\section*{Do ansatz 2 and ansatz 3 of MP2-F12 disagree for the Be $2s^2$ pair?}

\textbf{Question.} I am working through a small MP2-F12 model of the $2s^2$ pair of Be. The occupied orbitals are $1s$ and $2s$, and the virtual space is one $2p$ shell with real orbitals $p_x,p_y,p_z$. I write $|ss\rangle$ for the orbital product $2s(1)\,2s(2)$ and use one geminal, $f(r_{12})|ss\rangle$, where $f$ is real and has the dimension of a length. With $O$ and $V$ the projectors on the occupied and virtual orbitals, the two ansatze use
\begin{equation}
Q_2=(1-O_1)(1-O_2),\qquad Q_3=Q_2-V_1V_2 .
\end{equation}
The pair function is $u=\sum_{ab}t_n^{ab}|ab\rangle+c_n\,Q_n f|ss\rangle$ for ansatz $n=2,3$. Let $g=E_\mathrm{h}a_0/r_{12}$ and $H=F_1+F_2-2\varepsilon_{2s}$, with $F$ the closed-shell Fock operator and canonical orbitals. All numerical data are assumed parameters of the model:
\begin{itemize}
\item $\varepsilon_{2s}=-0.31\,E_\mathrm{h}$ and $\varepsilon_{2p}=0.05\,E_\mathrm{h}$
\item $\langle p_xp_x|g|ss\rangle=0.06\,E_\mathrm{h}$
\item $\langle p_xp_x|f|ss\rangle=-0.025\,a_0$
\item $\langle p_xp_x|HQ_3f|ss\rangle=0.002\,E_\mathrm{h}a_0$
\item $V_3=\langle ss|fQ_3\,g|ss\rangle=-0.02\,E_\mathrm{h}a_0$
\item $B_3=\langle ss|fQ_3HQ_3f|ss\rangle=0.05\,E_\mathrm{h}a_0^2$
\end{itemize}
My doubles amplitudes differ between the two ansatze. Should the energies differ too? What are $c$, the amplitudes and the pair energy in each case, and how does the energy split into a conventional part and an F12 part?

\bigskip
\textbf{Answer.} The energy and $c$ are the same in both ansatze. The doubles amplitudes differ by $c\,\langle ab|f|ss\rangle$, and this shift moves energy between the two parts.

\subsection*{1. One pair space, two bases}

The projectors differ by $V_1V_2=\sum_{ab}|ab\rangle\langle ab|$, so
\begin{equation}
Q_2f|ss\rangle=Q_3f|ss\rangle+\sum_{ab}|ab\rangle\langle ab|f|ss\rangle .
\end{equation}
Insert this into the ansatz 2 pair function:
\begin{equation}
u=\sum_{ab}\bigl(t_2^{ab}+c_2\langle ab|f|ss\rangle\bigr)|ab\rangle+c_2\,Q_3f|ss\rangle .
\end{equation}
This is an ansatz 3 function with
\begin{equation}
c_3=c_2,\qquad t_3^{ab}=t_2^{ab}+c_2\langle ab|f|ss\rangle .
\end{equation}
The map is invertible, so both ansatze span the same space of functions $u$. The second-order pair energy is the minimum over that space of the Hylleraas functional
\begin{equation}
J[u]=\langle u|H|u\rangle+2\langle u|g|ss\rangle .
\end{equation}
The one-electron part of the perturbation is absent here because $u$ has both electrons outside the occupied space. Since $J$ depends on $u$ and not on the basis chosen for it, the minimum is the same. If $H$ is positive definite on the space and the basis functions are linearly independent, the minimising $u$ and its coefficients are unique, and the map above connects the two sets.

\subsection*{2. Reduction to two unknowns}

Reflecting both electrons through a coordinate plane changes the sign of $p_xp_y$ and its analogues, so these products do not couple to $|ss\rangle$. Rotations that exchange the axes make the three remaining couplings equal. What enters is therefore the normalised combination
\begin{equation}
|P\rangle=\tfrac{1}{\sqrt3}\bigl(|p_xp_x\rangle+|p_yp_y\rangle+|p_zp_z\rangle\bigr),
\end{equation}
with amplitude $T_n=\sqrt3\,t_n^{xx}$. Its couplings $K$, $G$ and $C_3$ to $|ss\rangle$ are $\sqrt3$ times those of $p_xp_x$, and its diagonal element of $H$ is $D=\langle P|H|P\rangle$:
\begin{align}
K&=\langle P|g|ss\rangle=103.92\,\mathrm{m}E_\mathrm{h}, &
G&=\langle P|f|ss\rangle=-0.04330\,a_0,\\
C_3&=\langle P|HQ_3f|ss\rangle=3.46\,\mathrm{m}E_\mathrm{h}a_0, &
D&=2(\varepsilon_{2p}-\varepsilon_{2s})=720.00\,\mathrm{m}E_\mathrm{h}.
\end{align}
With $Q_2f|ss\rangle=Q_3f|ss\rangle+G|P\rangle$, the ansatz 2 elements follow from the same data:
\begin{align}
V_2&=V_3+GK=-24.50\,\mathrm{m}E_\mathrm{h}a_0,\\
C_2&=C_3+DG=-27.71\,\mathrm{m}E_\mathrm{h}a_0,\\
B_2&=B_3+2GC_3+G^2D=51.05\,\mathrm{m}E_\mathrm{h}a_0^2 .
\end{align}

\subsection*{3. The stationary point}

In either ansatz the functional reads
\begin{equation}
J=DT_n^2+2C_nT_nc+B_nc^2+2KT_n+2V_nc .
\end{equation}
Setting both derivatives to zero gives
\begin{equation}
DT_n+C_nc=-K,\qquad C_nT_n+B_nc=-V_n .
\end{equation}
Eliminate $T_n$ with the first equation:
\begin{equation}
c=-\frac{\bar V}{\bar B},\qquad \bar V=V_n-\frac{C_nK}{D},\qquad \bar B=B_n-\frac{C_n^2}{D}.
\end{equation}
The bars carry no index $n$, because the ansatz 2 elements give
\begin{align}
V_2-\frac{C_2K}{D}&=V_3+GK-\frac{C_3K}{D}-GK=V_3-\frac{C_3K}{D},\\
B_2-\frac{C_2^2}{D}&=B_3+2GC_3+G^2D-\frac{(C_3+DG)^2}{D}=B_3-\frac{C_3^2}{D}.
\end{align}
Multiply the stationarity conditions by $T_n$ and $c$ and add them. The quadratic part of $J$ then equals $-(KT_n+V_nc)$, and
\begin{equation}
E=KT_n+V_nc=-\frac{K^2}{D}-\frac{\bar V^2}{\bar B}.
\end{equation}

\subsection*{4. Numbers}

The reduced elements are $\bar V=-20.50\,\mathrm{m}E_\mathrm{h}a_0$ and $\bar B=49.98\,\mathrm{m}E_\mathrm{h}a_0^2$. Both $D$ and $\bar B$ are positive, so the stationary point is the unique minimum. It has
\begin{equation}
c=-\frac{-20.50\,\mathrm{m}E_\mathrm{h}a_0}{49.98\,\mathrm{m}E_\mathrm{h}a_0^2}=0.4101\,a_0^{-1}.
\end{equation}
The amplitudes follow from $T_n=-(K+C_nc)/D$:

\begin{center}
\begin{tabular}{lrr}
\hline
 & Ansatz 2 & Ansatz 3\\
\hline
$c$ ($a_0^{-1}$) & $0.4101$ & $0.4101$\\
$T_n$ & $-0.12855$ & $-0.14631$\\
$t_n^{xx}=T_n/\sqrt3$ & $-0.07422$ & $-0.08447$\\
Conventional part $KT_n$ ($\mathrm{m}E_\mathrm{h}$) & $-13.36$ & $-15.21$\\
F12 part $V_nc$ ($\mathrm{m}E_\mathrm{h}$) & $-10.05$ & $-8.20$\\
Pair energy $E$ ($\mathrm{m}E_\mathrm{h}$) & $-23.41$ & $-23.41$\\
\hline
\end{tabular}
\end{center}

The amplitude shift is the predicted one:
\begin{equation}
t_3^{xx}-t_2^{xx}=c\,\langle p_xp_x|f|ss\rangle=(0.4101\,a_0^{-1})(-0.025\,a_0)=-0.01025.
\end{equation}
On going from ansatz 2 to ansatz 3, the conventional part changes by $cGK=-1.85\,\mathrm{m}E_\mathrm{h}$ and the F12 part by the opposite amount.

The matrix element $\langle p_xp_x|f|ss\rangle$ is varied in the figure, with all other model data, including $V_3$ and $B_3$, held at their listed values. As its magnitude grows from zero, the conventional part of ansatz 2 rises away from that of ansatz 3, while the common pair energy stays at $-23.41\,\mathrm{m}E_\mathrm{h}$. The distance from each conventional part down to the pair energy is the size of the F12 part, which therefore grows in ansatz 2 and stays constant in ansatz 3.

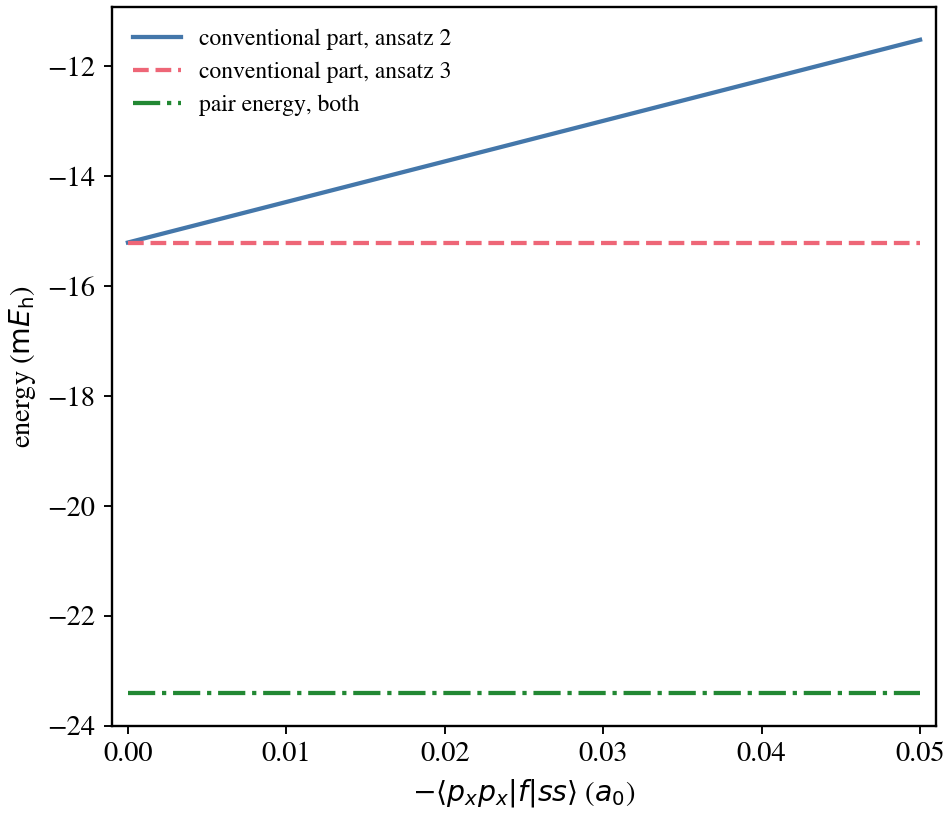

There is also a split that does not depend on the ansatz. With $c=0$ both reduce to MP2 in the $2p$ shell, $-K^2/D=-15.00\,\mathrm{m}E_\mathrm{h}$. The energy gained by adding the geminal is $-\bar V^2/\bar B=-8.41\,\mathrm{m}E_\mathrm{h}$ in both cases.

\subsection*{5. Several geminals}

For a canonical pair $ij$ of fixed spin coupling and geminals $f|kl\rangle$ with coefficients $c^{ij}_{kl}$, the argument of section 1 applies term by term:
\begin{equation}
t_3^{ij,ab}=t_2^{ij,ab}+\sum_{kl}c^{ij}_{kl}\langle ab|f|kl\rangle .
\end{equation}
The energy and all $c^{ij}_{kl}$ agree under the premises used above: the matrix elements of both ansatze are exact, the pair operator $F_1+F_2-\varepsilon_i-\varepsilon_j$ is positive definite on the pair space, and the functions $|ab\rangle$ and $Q_3f|kl\rangle$ retained in the expansion are linearly independent.